Density of states of a camel's-back conduction band

1. Premises and conventions

A conduction band has a camel's back when its energy, followed along one direction in wave-vector space, passes through two equal minima separated by a low maximum. Let the z axis lie along that direction, and measure the wave vector k from the position of the maximum. The derivation rests on four premises.

(a) The electrons are independent and occupy Bloch states of a single band with energy

ε(k) = ħ²kx²/(2mx) + ħ²ky²/(2my) + U(kz),  U(kz) = b(kz² − k₀²)².  (1)

The parameters b, k₀, mx and my are positive and do not depend on k or on temperature. The zero of energy is at the minima.

(b) Each wave vector carries two spin states of the same energy.

(c) The crystal is macroscopic and obeys periodic boundary conditions. A crystal of volume V then has V/(2π)³ allowed wave vectors per unit volume of k space, and sums over them become integrals.

(d) Equation (1) is used for all k, so the integrals extend over the whole of k space. A band with M equivalent camel's backs is treated as M independent copies of Eq. (1). For a crystal, whose Brillouin zone is finite, this premise restricts the results to energies at which Eq. (1) describes the band and the constant-energy surfaces of different copies do not overlap.

One camel's back means the whole double well, with both of its minima. We write N(E) for the number of states with energy below E, per unit volume of crystal and per camel's back, with both spin directions included. The density of states is its derivative,

g(E) = dN/dE.  (2)

Since ε(k) is a sum of non-negative terms, N and g vanish for E < 0. For E ≥ 0 we use the abbreviations

mt = √(mx my),  Eb = b k₀⁴,  r = √(E/Eb).  (3)

Thus the mean transverse mass mt is the geometric mean of the two transverse masses. All square roots are taken non-negative.

2. Stationary points of the band

The transverse terms of Eq. (1) are stationary at kx = ky = 0. The first two derivatives of the longitudinal term are

U′(kz) = 4b kz(kz² − k₀²),  U″(kz) = 4b(3kz² − k₀²).

There are therefore three stationary points, at kz = 0 and kz = ±k₀.

At kz = ±k₀ the energy is zero and U″ = 8bk₀² is positive. These points are the two minima. Defining the longitudinal mass ml at a minimum by U″ = ħ²/ml gives

ml = ħ²/(8bk₀²) = ħ²k₀²/(8Eb).  (4)

At kz = 0 the energy is U(0) = bk₀⁴ = Eb, so Eb is the height of the barrier between the minima. Here U″ = −4bk₀² is negative, while the curvatures along kx and ky are positive. The top of the barrier is thus a maximum along z and a saddle point of the three-dimensional band.

3. Reduction to a one-dimensional problem

By premises (b), (c) and (d), the number of states below E is the volume of k space enclosed by the surface ε(k) = E, multiplied by 2/(2π)³:

N(E) = [2/(2π)³] ∫ d³k Θ(E − ε(k)).  (5)

The step function Θ equals 1 for a positive argument and 0 for a negative one.

We evaluate this volume by cutting it into slices of fixed kz. In such a slice the energy left for the transverse motion is w = E − U(kz). If w is negative, the slice contains no state below E. If w is positive, the states below E fill the region

ħ²kx²/(2mx) + ħ²ky²/(2my) < w.

This is an ellipse with semi-axes √(2mx w)/ħ and √(2my w)/ħ. Its area is π times their product,

A = 2π √(mx my) w/ħ² = 2π mt w/ħ².  (6)

The two transverse masses enter through their product, which is the reason for the geometric mean in Eq. (3).

Adding the slices, and using [2/(2π)³] × 2π = 1/(2π²), we obtain

N(E) = [mt/(2π²ħ²)] ∫ dkz [E − U(kz)] Θ(E − U(kz)).  (7)

The integral runs over those intervals of kz in which U(kz) < E. To differentiate it with respect to E we apply Leibniz's rule, which gives a term from the integrand and a term from each moving end point. At an end point U = E, so the integrand vanishes there and the end-point terms are zero. Inside the intervals the derivative of E − U with respect to E is 1. Hence

g(E) = [mt/(2π²ħ²)] L(E),  L(E) = ∫ dkz Θ(E − U(kz)).  (8)

The quantity L(E) is the total length of the part of the kz axis on which U lies below E. The form of U has not been used in this step. Because the area (6) is linear in w, every accessible slice contributes the same amount to the density of states, whatever the energy left for its transverse motion. It remains to measure the accessible length.

4. The accessible length and the density of states

With U from Eq. (1), the condition U(kz) < E reads (kz² − k₀²)² < E/b. By Eq. (3), E/b = k₀⁴r². Taking the square root gives |kz² − k₀²| < k₀²r, which is the pair of inequalities

k₀²(1 − r) < kz² < k₀²(1 + r).  (9)

The upper inequality bounds |kz| at every positive energy. The effect of the lower one depends on the sign of 1 − r, so two cases must be distinguished.

Below the barrier, 0 < E < Eb, we have r < 1, and the lower bound in Eq. (9) is positive. Then

k₀√(1 − r) < |kz| < k₀√(1 + r).

These are two intervals of equal length, one around +k₀ and one around −k₀. The constant-energy surface consists of two separate closed pockets, and

L(E) = 2k₀[√(1 + r) − √(1 − r)].  (10)

Above the barrier, E > Eb, we have r > 1. The lower bound in Eq. (9) is negative and is satisfied by every real kz, including kz = 0. What remains is the single interval |kz| < k₀√(1 + r), of length

L(E) = 2k₀√(1 + r).  (11)

The two pockets have merged into one surface. By Eq. (6), its cross-section at kz = 0 is a neck of area 2π mt(E − Eb)/ħ², which shrinks to the saddle point as E decreases to Eb.

We insert Eqs. (10) and (11) into Eq. (8). The factor 2 in L cancels the factor 2 in the denominator, and the density of states per camel's back, spin included, is

g(E) = g₀[√(1 + r) − √(1 − r)]  for 0 ≤ E ≤ Eb,  (12a)

g(E) = g₀√(1 + r)  for E ≥ Eb,  (12b)

where

g₀ = mt k₀/(π²ħ²),  r = √(E/Eb).  (13)

The second root is dropped once the energy exceeds the barrier. It vanishes at r = 1, so the two expressions agree there and g is continuous, with g(Eb) = √2 g₀. The band parameters fix the scales g₀ and Eb, and g/g₀ is the same function of E/Eb for every band of the form (1). The density of states of the whole conduction band is M g(E).

5. Behaviour at the band edge, at the barrier and far above it

Near the band edge r is small. The binomial series of the two roots in Eq. (12a) have the same even terms, which cancel in the difference, and opposite odd terms, which add:

g(E) = g₀[r + r³/8 + O(r⁵)].  (14)

The leading term is proportional to √E. It can be checked by replacing each minimum with a parabolic valley of masses mx, my and ml. The constant-energy surface of one such valley is an ellipsoid of volume (4π/3)(2E/ħ²)^(3/2) mt √ml. Multiplying by 2/(2π)³ and differentiating with respect to E gives the density mt √(2ml E)/(π²ħ³). Equation (4) gives √(2ml) = ħk₀/(2√Eb), so two such valleys together have the density

gp(E) = 2mt √(2ml E)/(π²ħ³) = g₀ r.  (15)

This is the first term of Eq. (14). At its bottom the camel's back is therefore equivalent to two ellipsoidal valleys.

The comparison with gp can be extended to all energies. Multiplying and dividing Eq. (12a) by the sum of the two roots gives

g/gp = 2/[√(1 + r) + √(1 − r)]  for 0 < r ≤ 1.

The square of the denominator is 2 + 2√(1 − r²), which falls from 4 to 2 as r rises from 0 to 1. The ratio g/gp thus rises from 1 at the band edge to √2 at the barrier. Above the barrier, g/gp = √(1/r² + 1/r), which decreases steadily towards zero. It passes through 1 where r² = 1 + r, that is, at r = (1 + √5)/2, or at the energy

E× = [(3 + √5)/2] Eb.  (16)

The two parabolic valleys underestimate the density of states for 0 < E < E× and overestimate it for E > E×.

At the barrier the slope of g is discontinuous. From dr/dE = 1/(2rEb) we find

dg/dE = [g₀/(4rEb)] [1/√(1 + r) + 1/√(1 − r)]  for 0 < E < Eb,

dg/dE = [g₀/(4rEb)]/√(1 + r)  for E > Eb.  (17)

The slope diverges as E approaches Eb from below, and it tends to the finite value g₀/(4√2 Eb) from above. To find the form of the divergence, put E = Eb(1 − δ) with δ small and positive. Then 1 − r = δ/(1 + r) = δ/2 + O(δ²), and Eq. (12a) becomes

g(E) = g₀[√2 − √(δ/2) + O(δ)].  (18)

This square-root kink is the van Hove singularity of the saddle point. It arises from the closing of the gap between the two pockets, whose width along kz is 2k₀√(1 − r).

Far above the barrier we write √(1 + r) = √r √(1 + 1/r) and use k₀√r = (E/b)^(1/4). Equation (12b) then takes the form

g(E) = [mt/(π²ħ²)] (E/b)^(1/4) √(1 + 1/r).  (19)

For large r the last factor tends to 1, and g grows as the fourth root of the energy. The limiting expression does not contain k₀. It is the density of states of the purely quartic band U = b kz⁴, for which L = 2(E/b)^(1/4) in Eq. (8).

The energy E is varied in the figure, which compares g with the densities of states of two parabolic valleys and of the quartic band with the same b and mt, in the units Eb and g₀ that make the curves independent of the band parameters. The camel's back follows the parabolic result near the band edge, rises above it to the kink of height √2 g₀ at the saddle point, and falls below it beyond E×. Above the barrier it exceeds the quartic result by the factor √(1 + 1/r) of Eq. (19), which tends to 1 only slowly.

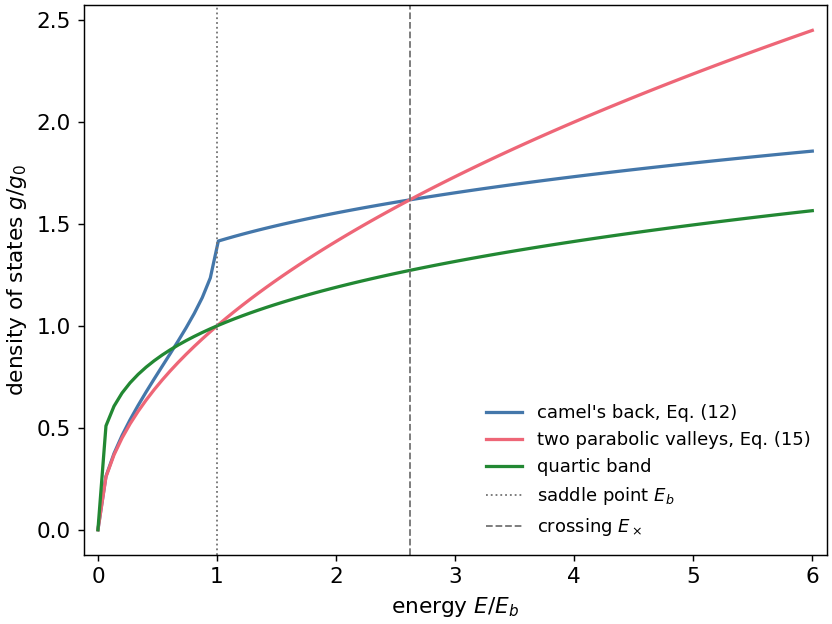

6. Number of states below a given energy

To integrate Eq. (12) we use the running variable s = √(E′/Eb), for which dE′ = 2Eb s ds. Two antiderivatives are needed, and both follow by taking 1 + s or 1 − s as the variable of integration:

∫ 2s√(1 + s) ds = (4/15)(3s − 2)(1 + s)^(3/2),

∫ 2s√(1 − s) ds = −(4/15)(3s + 2)(1 − s)^(3/2).

Each equals −8/15 at s = 0, so the contributions of the lower limit cancel in the difference. For E ≤ Eb this leaves

N(E) = (4/15) g₀Eb [(3r − 2)(1 + r)^(3/2) + (3r + 2)(1 − r)^(3/2)].  (20)

For E > Eb the second integral stops at s = 1, where its antiderivative is zero. Equation (20) then holds with the second term in the brackets dropped.

At zero temperature the electrons fill the band up to the Fermi energy EF, and their density is n = M N(EF). Setting r = 1 gives the density at which the Fermi energy reaches the saddle point:

nb = (8√2/15) M g₀Eb.  (21)

For n < nb the Fermi surface consists of 2M separate pockets. For n > nb it consists of M surfaces, each with a neck.

7. Effective density of states

In equilibrium at temperature T, with Fermi level μ measured from the minima and kB denoting Boltzmann's constant, the electron density is

n = M ∫₀^∞ g(E) f(E) dE,  f(E) = 1/[1 + exp((E − μ)/(kB T))].

Define ζ = exp(μ/(kB T)) and y = ζ exp(−E/(kB T)), so that f = y/(1 + y). Since 0 < y ≤ ζ for E ≥ 0, the occupation lies between y/(1 + ζ) and y. Integration with the weight M g gives

Nc ζ/(1 + ζ) ≤ n ≤ Nc ζ,  Nc = M ∫₀^∞ g(E) exp(−E/(kB T)) dE.  (22)

The quantity Nc is the effective density of states of the conduction band. For n < Nc the two inequalities can be solved for ζ, which must lie between n/Nc and (n/Nc)/(1 − n/Nc). In the nondegenerate limit n ≪ Nc, therefore,

μ ≈ kB T ln(n/Nc),  (23)

and the true Fermi level lies above this value by no more than −kB T ln(1 − n/Nc).

To evaluate Nc we insert g in the form (8) and exchange the order of the integrations, which is allowed because the integrand is non-negative. At fixed kz the energy runs from U(kz) to infinity, and its integral is kB T exp(−U/(kB T)). The remaining integrand is even in kz. With u = kz/k₀ and β = Eb/(kB T) we obtain

Nc = M g₀ kB T J(β),  J(β) = ∫₀^∞ exp[−β(u² − 1)²] du.  (24)

The integrand of J equals exp(−β) exp(−βu⁴) exp(2βu²). We expand the last factor in its power series and integrate term by term, as all terms are positive. The substitution t = βu⁴ gives

∫₀^∞ u^(2j) exp(−βu⁴) du = (1/4) β^(−j/2 − 1/4) Γ(j/2 + 1/4),

where Γ is the gamma function. Summing over j = 0, 1, 2, … yields

J(β) = (1/4) β^(−1/4) exp(−β) Σⱼ (2√β)ʲ Γ(j/2 + 1/4)/j!.  (25)

For comparison, using the parabolic density (15) in Eq. (22), with ∫₀^∞ √t exp(−t) dt = √π/2, gives

Np = M g₀ kB T √π/(2√β),  Nc/Np = 2√(β/π) J(β).  (26)

The two temperature limits follow. For large β, substitute u = 1 + v/(2√β) in Eq. (24). The integrand becomes exp[−v²(1 + v/(4√β))²], which tends to exp(−v²) and is bounded by exp(−v²/4) on the whole range v > −2√β. By dominated convergence 2√β J tends to √π. Thus Nc/Np tends to 1, and Nc varies as T^(3/2) when kB T ≪ Eb. For small β the term j = 0 dominates Eq. (25), so J approaches Γ(1/4)/(4β^(1/4)), and Nc varies as T^(5/4) when kB T ≫ Eb.

8. Numerical illustration: a model of AlAs with a shallow camel's back near X

Consider a zinc-blende crystal, standing for AlAs, and assume that its lowest conduction band has a camel's back centred on each X point, with the z axis along the line from Γ to X. The lattice is face-centred cubic. With cube edge a, the six X points lie at ±2π/a along the three cube axes. Opposite points differ by a reciprocal-lattice vector of length 4π/a and represent the same state. There are therefore M = 3 camel's backs and six minima.

We assume equal transverse masses mt = 0.2 mₑ, where mₑ is the free-electron mass, a displacement k₀ = 0.4 nm⁻¹ and a barrier Eb = 1 meV. These are round model parameters, and the results below are those of the model, not measured properties of AlAs.

Equations (3), (4) and (13) give

b = 39.1 meV nm⁴,  ml = 1.52 mₑ,  g₀ = 1.06 × 10²⁰ eV⁻¹ cm⁻³.

The table lists the density of states of the whole band, from Eq. (12), and its ratio to that of six parabolic valleys, from Eq. (15).

E/Eb    3g(E) in eV⁻¹ cm⁻³    g/gp
1/4     1.65 × 10²⁰     1.035
3/4     3.19 × 10²⁰     1.155
1       4.51 × 10²⁰     1.414
2       4.96 × 10²⁰     1.099
4       5.53 × 10²⁰     0.866
9       6.38 × 10²⁰     0.667

The ratio peaks at the barrier and falls through 1 at E× = 2.62 meV. By Eq. (21), the six Fermi pockets at zero temperature merge into three surfaces at the electron density nb = 2.41 × 10¹⁷ cm⁻³.

At T = 300 K the thermal energy is kB T = 25.9 meV, so β = 0.0387. The series (25) gives J = 2.27, and Eqs. (24) and (26) give

Nc = 1.87 × 10¹⁹ cm⁻³,  Np = 3.72 × 10¹⁹ cm⁻³,  Nc/Np = 0.504.

The camel's back has the smaller effective density of states. The thermal energy exceeds E×, so the Boltzmann factor extends over energies at which g lies below gp.

For a free-electron density n = 10¹⁶ cm⁻³, Eq. (23) places the Fermi level 195 meV below the minima, with an error from the nondegenerate limit of at most about 0.014 meV. If the model is given the compiled fundamental gap of AlAs at this temperature, 2.16 eV (Wing 2021), the Fermi level lies 1.97 eV above the top of the valence band. Six parabolic valleys with the same curvatures at their minima would, at the same electron density, place it lower by kB T ln(Np/Nc) = 17.7 meV.